\textbf{Question.} I pulse an n-type silicon MOS capacitor into accumulation, return it to depletion at constant gate voltage, and record the high-frequency capacitance at times $t_1<t_2$. The traps form a continuum at the interface. How does the signal $|C(t_1)-C(t_2)|$ scale with trap density, oxide thickness, doping, band bending, temperature and time ratio? Where do the regimes change, and which trap energy do I probe?

\textbf{Answer.} Capacitances are per area, $q>0$, and $D_{it}$ counts traps per area and energy. Write $L=\ln(t_2/t_1)$ and $\tau=(t_2-t_1)/L$. For small signals and negligible recapture ($c\tau\ll1$, with $c$ the electron capture rate),
\begin{equation}
|C(t_1)-C(t_2)|\simeq\frac{C^3\,kT\,D_{it}(E_0)\,L}{\varepsilon_s N_d C_{ox}},\qquad
E_c-E_0=kT\ln(\sigma v_{th}N_c\tau).
\end{equation}

\textbf{Premises.} Doping is uniform and fully ionised, the depletion approximation holds, and the traps do not follow the probe signal. The pulse fills every level in the window; hole processes are off. $D_{it}$ is constant across the window unless stated, so energy integrals extend to infinity.

\subsection*{Dimensional analysis}
Let $W$ be the depletion width at $t_1$. Counting carriers as a separate dimension leaves
\begin{equation}
\frac{\Delta C}{C_1}=F\!\left(a,\ \frac{kTD_{it}}{N_dW},\ \frac{t_2}{t_1},\ ct_1\right),\qquad a=\frac{C_{ox}W}{\varepsilon_s},
\end{equation}
where $C_1=C(t_1)=C_{ox}/(1+a)$ and $\Delta C=C(t_2)-C(t_1)$.

\subsection*{Trap density}
With $n$ trapped electrons per area, the gate voltage is
\begin{equation}
V_G=V_0-\frac{qN_dW^2}{2\varepsilon_s}-\frac{q}{C_{ox}}(N_dW-n).
\end{equation}
Inserting $1/C=1/C_{ox}+W/\varepsilon_s$ at constant $V_G$ gives, for a loss of $\Delta n$ electrons between $t_1$ and $t_2$,
\begin{equation}
\frac1{C(t_1)^2}-\frac1{C(t_2)^2}=\frac{2\Delta n}{\varepsilon_sN_dC_{ox}}.
\end{equation}
Hence
\begin{equation}
\frac{\Delta C}{C_1}=(1-2\eta)^{-1/2}-1=\eta+\tfrac32\eta^2+\dots,\qquad
\eta=\frac{C_1^2\Delta n}{\varepsilon_sN_dC_{ox}}.
\end{equation}
Emission raises $C$. The relation requires a depletion width $\ge0$ at $t_2$, that is, $\eta\le[1-(C_1/C_{ox})^2]/2$.

\subsection*{Time ratio and energy}
Without recapture, a level empties at rate $e=\sigma v_{th}N_c\exp[-(E_c-E)/kT]$, with degeneracy absorbed in $\sigma$. Since $|dE|=kT\,de/e$,
\begin{equation}
\Delta n=kTD_{it}\int_0^\infty\frac{de}{e}\left(e^{-et_1}-e^{-et_2}\right)=kTD_{it}L.
\end{equation}
This gives the stated signal at first order in $\eta$. The bracket peaks at $e=1/\tau$, which defines $E_0$.

The window in $\ln e$ is a uniform distribution of width $L$ convolved with the distribution of the logarithm of an exponential variable. Its mean depth and variance are therefore
\begin{equation}
\bar u=kT\left[\ln(\sigma v_{th}N_c\sqrt{t_1t_2})+\gamma\right],\qquad
s^2=(kT)^2\left(\frac{\pi^2}{6}+\frac{L^2}{12}\right),
\end{equation}
with $\gamma$ Euler's constant. For $D_{it}$ linear in energy, the signal measures its value at $\bar u$, not at the peak. Their separation is
\begin{equation}
\bar u-(E_c-E_0)=kT\left[\gamma-\ln\frac{\sinh(L/2)}{L/2}\right],
\end{equation}
which vanishes at $t_2/t_1=51.0$.

For $\delta=t_2/t_1-1\ll1$, $L=\delta-\delta^2/2+\dots$: the signal vanishes but the width stays at $\pi kT/\sqrt6$. For large $L$ the width approaches $kTL/\sqrt{12}$. The two variance terms cross at $L=\pi\sqrt2$, or $t_2/t_1=85.0$.

\subsection*{Oxide thickness and doping}
At fixed band bending $\psi=qN_dW^2/(2\varepsilon_s)$, the linear signal becomes
\begin{equation}
\Delta C=\frac{q\Delta n}{2\psi}\,\frac{a^2}{(1+a)^3},\qquad a\propto t_{ox}^{-1}N_d^{-1/2}.
\end{equation}
The last factor is $a^2(1-3a+\dots)$ for small $a$ and $a^{-1}(1-3/a+\dots)$ for large $a$. Thus, while $c\tau\ll1$, $\Delta C$ scales as $t_{ox}^{-2}N_d^{-1}$ for thick oxides or high doping, and as $t_{ox}N_d^{1/2}$ in the opposite limit. The asymptotes cross at $a=1$; the maximum lies at $a=2$.

\subsection*{Band bending and temperature}
At fixed $N_d$ and $C_{ox}$, the electrostatic factor $(1+a)^{-3}$ favours small $\psi$, but recapture then enters. Hold $c=\sigma v_{th}N_d e^{-q\psi/kT}$ constant during the transient. The relaxation rate is $e+c$ and the emptied fraction $e/(e+c)$, so
\begin{equation}
\frac{\Delta n}{kTD_{it}}=\int_{ct_1}^{ct_2}\frac{e^{-s}}{s}\,ds=L(1-c\tau+\dots).
\end{equation}
For $ct_1\gg1$ and $c(t_2-t_1)\gg1$ it falls as $e^{-ct_1}/(ct_1)$. The crossover $c\tau=1$ is
\begin{equation}
q\psi_\times=kT\ln(\sigma v_{th}N_d\tau).
\end{equation}
For $c\tau\ll1$, $\Delta C\propto T$ at fixed $C_1$ and $D_{it}$. With constant $\sigma$ and $v_{th}N_c\propto T^2$ (parabolic band), the probed depth moves as $d(E_c-E_0)/dT=k[\ln(\sigma v_{th}N_c\tau)+2]$, for a temperature-independent gap.

\subsection*{Numbers}
Take $N_d=10^{15}\ \mathrm{cm^{-3}}$, $t_{ox}=100$ nm, $T=300$ K, $t_1=1$ ms and $t_2=10$ ms. Silicon's static dielectric constant is $11.7$ (compiled value, Ioffe Institute, 300 K). Assumed model parameters are an oxide permittivity of $3.9\,\varepsilon_0$, $\psi=0.4$ V, $D_{it}=10^{10}\ \mathrm{eV^{-1}cm^{-2}}$, $\sigma=10^{-16}\ \mathrm{cm^2}$, $v_{th}=10^{7}\ \mathrm{cm/s}$ and $N_c=10^{19}\ \mathrm{cm^{-3}}$. The model gives:
\begin{itemize}
\item $W=719$ nm, $a=2.40$, $C_1=10.2\ \mathrm{nF/cm^2}$.
\item Linear signal $17.5\ \mathrm{pF/cm^2}$; relative correction $3\eta/2=0.00258$. At this $C_1$, depletion would end at $D_{it}=2.66 \times 10^{12}\ \mathrm{eV^{-1}cm^{-2}}$.
\item $E_c-E_0=0.452$ eV; the mean depth is $9.44$ meV greater, and $s=37.3$ meV.
\item The signal peaks at $t_{ox}=120$ nm for this doping, or at $N_d=1.44 \times 10^{15}\ \mathrm{cm^{-3}}$ for this oxide, with $\psi$ fixed.
\item $c\tau=7.45 \times 10^{-4}$ and $\psi_\times=0.214$ V. The point $a=1$ would need $\psi=0.0696$ V, below $\psi_\times$: as $\psi$ is lowered, recapture sets in first.

As $\psi$ is lowered, the signal with recapture rises to a maximum above $\psi_\times$ and then collapses, while the signal without recapture keeps rising. Both curves show the linear signal $\Delta C$ against $\psi$ at fixed $N_d=10^{15}\ \mathrm{cm^{-3}}$, $t_{ox}=100$ nm, $T=300$ K, $t_1=1$ ms and $t_2=10$ ms, with the other parameters as listed above.

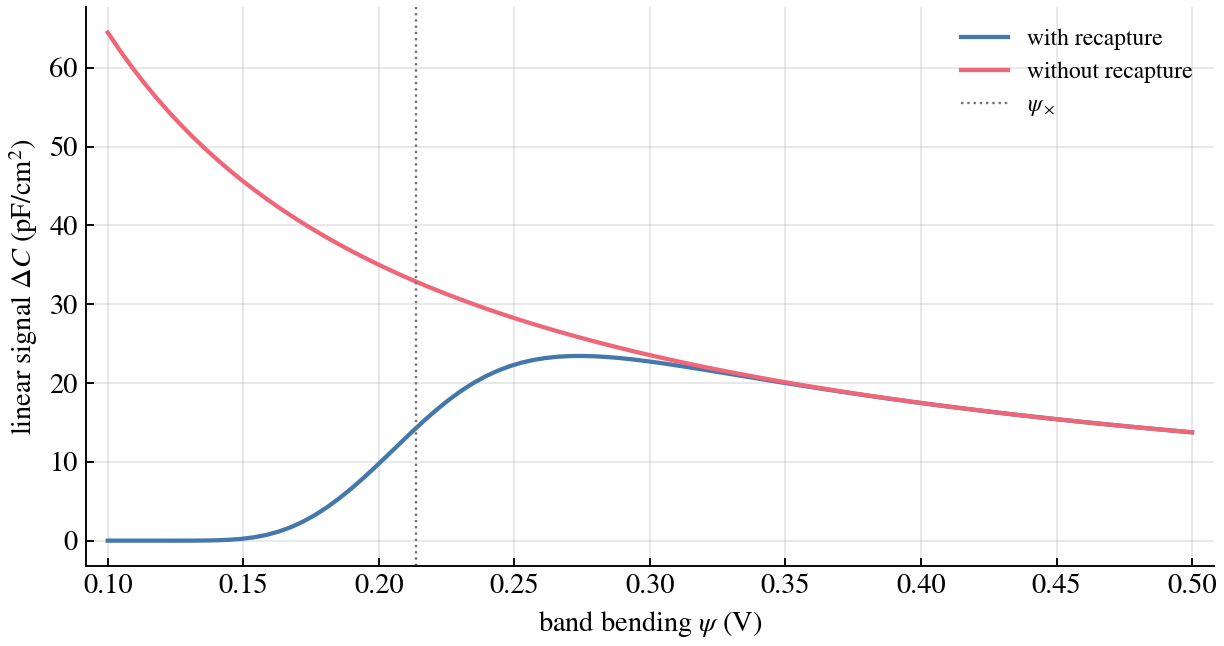

\end{itemize}